# Critical thickness of a strained film: Lambert-function solution and misfit limit

A film grown coherently on a substrate of smaller lattice constant stores elastic energy in proportion to its thickness. A misfit dislocation at the interface releases part of that energy, at a cost that grows with the logarithm of the thickness. We derive the balance between the two, solve it in closed form with the Lambert function, and find the largest misfit for which it has a solution.

## 1. Premises and conventions

1. **Geometry.** A flat film of uniform composition and thickness $h$ lies on the (001) face of a semi-infinite, unstressed substrate. The upper surface of the film is free of traction.
2. **Elasticity.** Film and substrate are linear, isotropic continua with the same shear modulus $G$ and Poisson ratio $\nu$.
3. **Misfit.** With $a_f$ and $a_s$ the unstrained lattice constants of film and substrate, the misfit is $f=(a_f-a_s)/a_f$, with $0<f\ll1$. The coherent film is compressed by the strain $f$ in both in-plane directions. Stresses and strains of the film are quoted as positive magnitudes.
4. **Mechanism.** A threading dislocation already crosses the film. It glides without changing shape and leaves a straight misfit segment in the interface. Its Burgers vector has length $b$ and the sense that relieves the compression.
5. **Cutoffs.** The dislocation has the stress field of a straight line in an infinite medium between an inner radius $r_0=b/\alpha$ and an outer radius $h$. The outer cutoff represents the free surface. The positive core parameter $\alpha$ is chosen to include the core energy. The model is defined for $h\ge r_0$.
6. **Equilibrium.** The segment lengthens if that lowers the elastic energy. Lattice friction, nucleation barriers and glide speed do not enter the criterion.

The dislocation geometry is described by two angles. The angle between the Burgers vector and the misfit line is $\beta$. The angle between the Burgers vector and the in-plane direction perpendicular to that line is $\lambda$.

For the diamond lattice we take glide on $(1\,1\,1)$, a line along $[1\,\bar1\,0]$ and the Burgers vector $(a_s/2)[1\,0\,\bar1]$. The in-plane perpendicular is then $[1\,1\,0]$, and the scalar products give

$$b=\frac{a_s}{\sqrt2},\qquad \cos\beta=\frac12,\qquad \cos\lambda=\frac12 .$$

This is the 60° dislocation. The derivation keeps both angles general.

## 2. Energy balance of one misfit segment

### Stress in the coherent film

The free surface makes the stress normal to the film vanish, and the two in-plane stresses have the same magnitude $\sigma$. With Young's modulus $Y=2(1+\nu)G$, Hooke's law for either in-plane direction reads $f=(\sigma-\nu\sigma)/Y$. Hence

$$\sigma=Mf,\qquad M=\frac{2(1+\nu)G}{1-\nu}, \tag{1}$$

where $M$ is the biaxial modulus. Each in-plane direction contributes $\sigma f/2$ to the energy density, so the film stores $Mf^2h$ per unit area.

### Work done by the film stress

Let the glide plane be inclined to the interface by the angle $\theta$. When the threading dislocation advances by unit length, it sweeps an area $h/\sin\theta$ of that plane, and the two sides slip by the Burgers vector.

The biaxial stress acts on the in-plane part of the plane's normal, which has length $\sin\theta$. The traction on the glide plane therefore has magnitude $\sigma\sin\theta$ and lies along the in-plane perpendicular to the line. The slip along that direction is $b\cos\lambda$. Multiplying traction, slip and area gives the work per unit length of new segment:

$$E_{\mathrm{rel}}=\sigma\sin\theta\cdot b\cos\lambda\cdot\frac{h}{\sin\theta}=Mfbh\cos\lambda . \tag{2}$$

### Self-energy of the segment

The Burgers vector has a screw part $b_s=b\cos\beta$ and an edge part $b_e=b\sin\beta$. By the Volterra solutions for an isotropic medium, the shear stresses on the glide plane at a distance $r$ from the line are $Gb_s/(2\pi r)$ and $Gb_e/[2\pi(1-\nu)r]$. Each acts along its own part of the slip, so there is no cross term.

Build the dislocation by raising the slip from zero to its full value. The stress rises in proportion, so the work is half the final stress times the slip. Integration between the cutoffs gives

$$E_{\mathrm{self}}=\frac12\int_{r_0}^{h}\frac{G}{2\pi r}\left(b_s^2+\frac{b_e^2}{1-\nu}\right)dr=K\ln\frac{h}{r_0}. \tag{3}$$

Since $(1-\nu)\cos^2\beta+\sin^2\beta=1-\nu\cos^2\beta$, the prefactor is

$$K=\frac{Gb^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)} .$$

Adding a constant core energy $E_0$ per unit length to (3) is the same as multiplying $\alpha$ by $\exp(E_0/K)$. This is how $\alpha$ includes the core energy in premise 5.

### The critical-thickness equation

The threading part keeps its shape and hence its energy. The net energy change per unit length of new segment is therefore (3) minus (2):

$$\Delta E(h)=K\left[\ln\frac{h}{r_0}-\frac{fh}{A}\right], \tag{4}$$

with the length

$$A=\frac{K}{Mb\cos\lambda}=\frac{b\,(1-\nu\cos^2\beta)}{8\pi(1+\nu)\cos\lambda}. \tag{5}$$

The shear modulus has cancelled from $A$. The force driving the threading dislocation forward is $-\Delta E$, so the segment lengthens where $\Delta E<0$ and shrinks where $\Delta E>0$. Setting $\Delta E=0$ and inserting $r_0=b/\alpha$ gives the critical-thickness equation

$$h=\frac{A}{f}\ln\frac{\alpha h}{b}. \tag{6}$$

We define the critical thickness $h_c$ as the root of (6) beyond which $\Delta E$ is negative at every greater thickness.

## 3. The misfit limit

The number of roots follows from the shape of (4). Its derivatives are

$$\frac{d\,\Delta E}{dh}=K\left(\frac1h-\frac fA\right),\qquad \frac{d^2\Delta E}{dh^2}=-\frac{K}{h^2}<0 .$$

The function is strictly concave and has a single maximum, at $h^*=A/f$. Substituting this thickness in (4) gives

$$\Delta E(h^*)=K\left[\ln\frac{A}{fr_0}-1\right]=K\ln\frac{f_{\max}}{f},$$

where, with $e$ the base of natural logarithms,

$$f_{\max}=\frac{A}{e\,r_0}=\frac{\alpha A}{e\,b}. \tag{7}$$

At the inner cutoff, $\Delta E(r_0)=-Kfr_0/A$ is negative. At large $h$ the linear term outgrows the logarithm, and $\Delta E$ is negative again. The sign of the maximum thus separates three cases.

- **For $f<f_{\max}$** the maximum is positive and lies at $h^*>er_0$. There are two roots, $h_-<h^*<h_+$, and the coherent film is stable between them.
- **For $f=f_{\max}$** the maximum is zero. The roots merge at $h=er_0=eb/\alpha$.
- **For $f>f_{\max}$** the maximum is negative and there is no root.

In the last case, lengthening the segment lowers the energy at every thickness for which the model is defined. The continuum criterion then has no critical thickness, because it leaves no range of stable coherent growth.

For the 60° dislocation, (5) and (7) reduce to

$$A=\frac{b\,(1-\nu/4)}{4\pi(1+\nu)},\qquad f_{\max}=\frac{\alpha\,(1-\nu/4)}{4\pi e\,(1+\nu)} .$$

The limit is independent of $G$ and $b$ and is proportional to the core parameter.

## 4. Solution with the Lambert function

### Reduction to standard form

Introduce a dimensionless thickness and a dimensionless misfit:

$$u=\frac{fh}{A},\qquad z=\frac{fb}{\alpha A}=\frac{f}{e\,f_{\max}} .$$

Then $\alpha h/b=u/z$, and (6) becomes $u=\ln(u/z)$. Exponentiating gives $e^u=u/z$. Multiplying both sides by $-ze^{-u}$ gives

$$(-u)\,e^{-u}=-z . \tag{8}$$

The Lambert function $W(y)$ is defined as a solution $w$ of $we^w=y$. Equation (8) therefore states that $-u=W(-z)$.

### The two real branches

The derivative of $we^w$ is $(1+w)e^w$. As $w$ runs from $-\infty$ to $-1$, the function falls from $0$ to $-1/e$. As $w$ continues from $-1$ to $0$, it rises back to $0$. For $-1/e\le y<0$ there are consequently two real inverses, which meet at $y=-1/e$:

$$W_{-1}(y)\le-1,\qquad -1\le W_0(y)<0 .$$

For $y<-1/e$ there is no real inverse. The condition $z\le1/e$ is the same as $f\le f_{\max}$, in agreement with (7). Returning to $h=Au/f$, the two roots are

$$h_-=-\frac Af\,W_0(-z),\qquad h_+=-\frac Af\,W_{-1}(-z).$$

### Choice of branch

Equation (6) can be written as $u=\ln(h/r_0)$, so each root obeys $h=r_0e^u$.

On the branch $W_0$ we have $0<u\le1$, which confines $h_-$ to $r_0<h_-\le er_0$. This root stays within a factor $e$ of the core radius however small the misfit is. It arises because the cutoff makes the self-energy vanish at $h=r_0$. For $f<f_{\max}$, $\Delta E$ turns from negative to positive there, so $h_-$ fails the definition of $h_c$.

On the branch $W_{-1}$ we have $u\ge1$ and $h_+\ge er_0$. By concavity, $\Delta E$ is negative for all $h>h_+$. This root also satisfies $h_+\ge A/f$, so it diverges as the misfit vanishes. It is the critical thickness:

$$\boxed{\,h_c=-\frac{A}{f}\,W_{-1}\!\left(-\frac{fb}{\alpha A}\right),\qquad 0<f\le\frac{\alpha A}{e\,b}\,} \tag{9}$$

The result holds under premises 1 to 6. It gives the thickness at which an existing threading dislocation begins to lower the energy by laying down a misfit segment.

## 5. Working with the solution

### Evaluation by iteration

Write $u_c=-W_{-1}(-z)$ and $L=\ln(1/z)$. For $f<f_{\max}$ we have $L>1$, and the equation $u=\ln(u/z)$ suggests the iteration

$$u_{n+1}=L+\ln u_n,\qquad u_0=L . \tag{10}$$

The first step increases $u$, because $\ln L>0$. The starting value lies below $u_c$, because $u_c=L+\ln u_c$ with $u_c>1$. The right side of (10) is an increasing function, so by induction every step increases $u_n$ and leaves it below $u_c$. The sequence therefore converges to a fixed point greater than 1, which is $u_c$. Each iterate gives a lower bound $Au_n/f$ on the critical thickness.

### Sensitivity to misfit and core parameter

At fixed $A$ and $b$, take the logarithmic differential of $fh_c=A\ln(\alpha h_c/b)$:

$$d\ln f+d\ln h_c=\frac{d\ln\alpha+d\ln h_c}{u_c}.$$

Collecting the terms in $d\ln h_c$ gives

$$\frac{\partial\ln h_c}{\partial\ln f}=-\frac{u_c}{u_c-1},\qquad \frac{\partial\ln h_c}{\partial\ln\alpha}=\frac{1}{u_c-1}. \tag{11}$$

The critical thickness thus falls faster than $1/f$ as the misfit rises. Its sensitivity to the core parameter tends to zero at small misfit, where $u_c$ is large. Both sensitivities diverge at the misfit limit, where $u_c\to1$.

### Approach to the limit

Since $L=1+\ln(f_{\max}/f)$, putting $u=1+s$ in $u=L+\ln u$ gives $s-\ln(1+s)=\ln(f_{\max}/f)$. The left side begins with $s^2/2$, and $h=er_0e^s$. To leading order in $s$, the positive root gives

$$h_c\simeq\frac{eb}{\alpha}\left[1+\sqrt{2\ln\frac{f_{\max}}{f}}\,\right].$$

The curve $h_c(f)$ therefore ends at the finite thickness $eb/\alpha$, with a vertical tangent.

## 6. Equilibrium beyond the critical thickness

Consider two perpendicular arrays of misfit dislocations, each with spacing $p$. We add the premise that each line keeps the self-energy (3) and that the lines interact through the mean strain alone.

Each line supplies an in-plane displacement $b\cos\lambda$, so the arrays relieve the strain $\delta=b\cos\lambda/p$ in both directions. The line length per unit area is $2/p$. Using (5), the energy per unit area is

$$U=M(f-\delta)^2h+\frac{2}{p}\left(K\ln\frac{h}{r_0}\right)=M\left[(f-\delta)^2h+2\delta\,A\ln\frac{h}{r_0}\right].$$

This is a convex parabola in $\delta$. Setting $dU/d\delta=0$ gives the residual elastic strain

$$\varepsilon=f-\delta=\frac Ah\ln\frac{\alpha h}{b}, \tag{12}$$

provided that the resulting $\delta$ is positive. Otherwise the minimum over $\delta\ge0$ is the coherent state $\delta=0$.

Comparison of (12) with (4) shows that $\delta=-A\,\Delta E/(Kh)$. The equilibrium dislocation density thus rises from zero at the same $h_c$ as in (9). The right side of (12) peaks at $h=er_0$ with the value $f_{\max}$, so the misfit limit is also the largest elastic strain that the model can retain in equilibrium at any thickness.

## 7. Numerical illustration: SiGe on Si(001)

Take a Si$_{1-x}$Ge$_x$ film with germanium fraction $x$ = 0.05 on Si(001). The model has three assumed parameters: a substrate lattice constant of 0.54 nm, a linear misfit law $f=kx$ with $k$ = 0.04, and a core parameter $\alpha$ = 1. The results below are those of this model.

The elastic constants of silicon are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (compiled values, Oses 2018, temperature not stated). We assign them to both film and substrate and convert them to isotropic constants by the Voigt average, with $B$ the bulk modulus:

$$G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad B=\frac{C_{11}+2C_{12}}{3},\qquad \nu=\frac{3(B/G)-2}{6(B/G)+2} .$$

For the 60° dislocation the formulas then give the following values.

| Quantity | Value |
|---|---|
| Shear modulus $G$ | 68.0 GPa |
| Poisson ratio $\nu$ | 0.218 |
| Misfit $f$ | 0.200 % |
| Coherent stress $\sigma$, from (1) | 0.424 GPa |
| Burgers vector length $b$ | 0.382 nm |
| Length $A$, from (5) | 0.0236 nm |
| Misfit limit $f_{\max}$, from (7) | 2.27 % |
| Dimensionless misfit $z$ | 0.0324 |

The misfit lies below the limit, so (9) applies. The iteration (10) starts at $L$ = 3.431 and continues with 4.663, 4.970, 5.034 and 5.047, approaching $u_c$ = 5.050. Multiplying by $A/f$ = 11.80 nm gives the critical thickness

**$h_c$ = 59.6 nm.**

The rejected root is $h_-$ = 0.395 nm, just above the core radius of 0.382 nm. By (11), the logarithmic sensitivity of $h_c$ is −1.25 to the misfit and 0.247 to the core parameter.

The two roots close in on each other as the misfit rises and merge at $eb/\alpha$ = 1.04 nm when $f$ reaches $f_{\max}$ = 2.27 %, at the right edge of the plot. They are drawn against $f$ on logarithmic axes for fixed $b$ = 0.382 nm, $\nu$ = 0.218 and $\alpha$ = 1, together with the thickness $h^*=A/f$ of the energy maximum. The coherent film is stable between them: $h_c$ falls faster than $1/f$, while $h_-$ stays within a factor $e$ of the core radius.

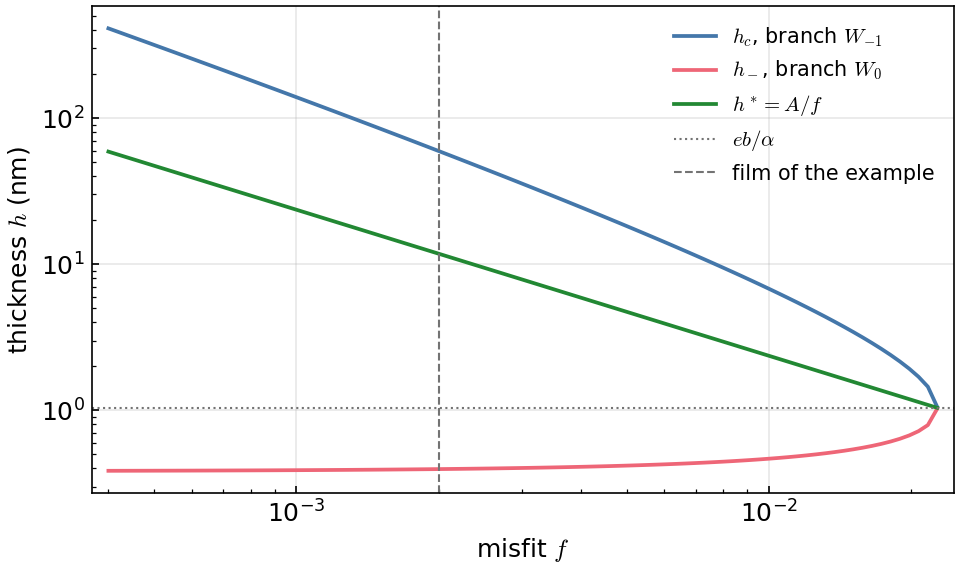

A film 100 nm thick exceeds $h_c$. By (12), its equilibrium state retains a strain of 0.131 %, which means that 34.3 % of the misfit is relieved. The corresponding dislocation spacing is 278 nm.

With the assumed misfit law, the limit is reached at $x=f_{\max}/k$ = 0.568, where the critical thickness ends at $eb/\alpha$ = 1.04 nm. Doubling the assumed core parameter to 2 doubles $f_{\max}$ to 4.55 %, which exceeds the model's misfit at every composition up to $x=1$. For the film with $x$ = 0.05, the same doubling raises the critical thickness by 17 %, to 69.6 nm.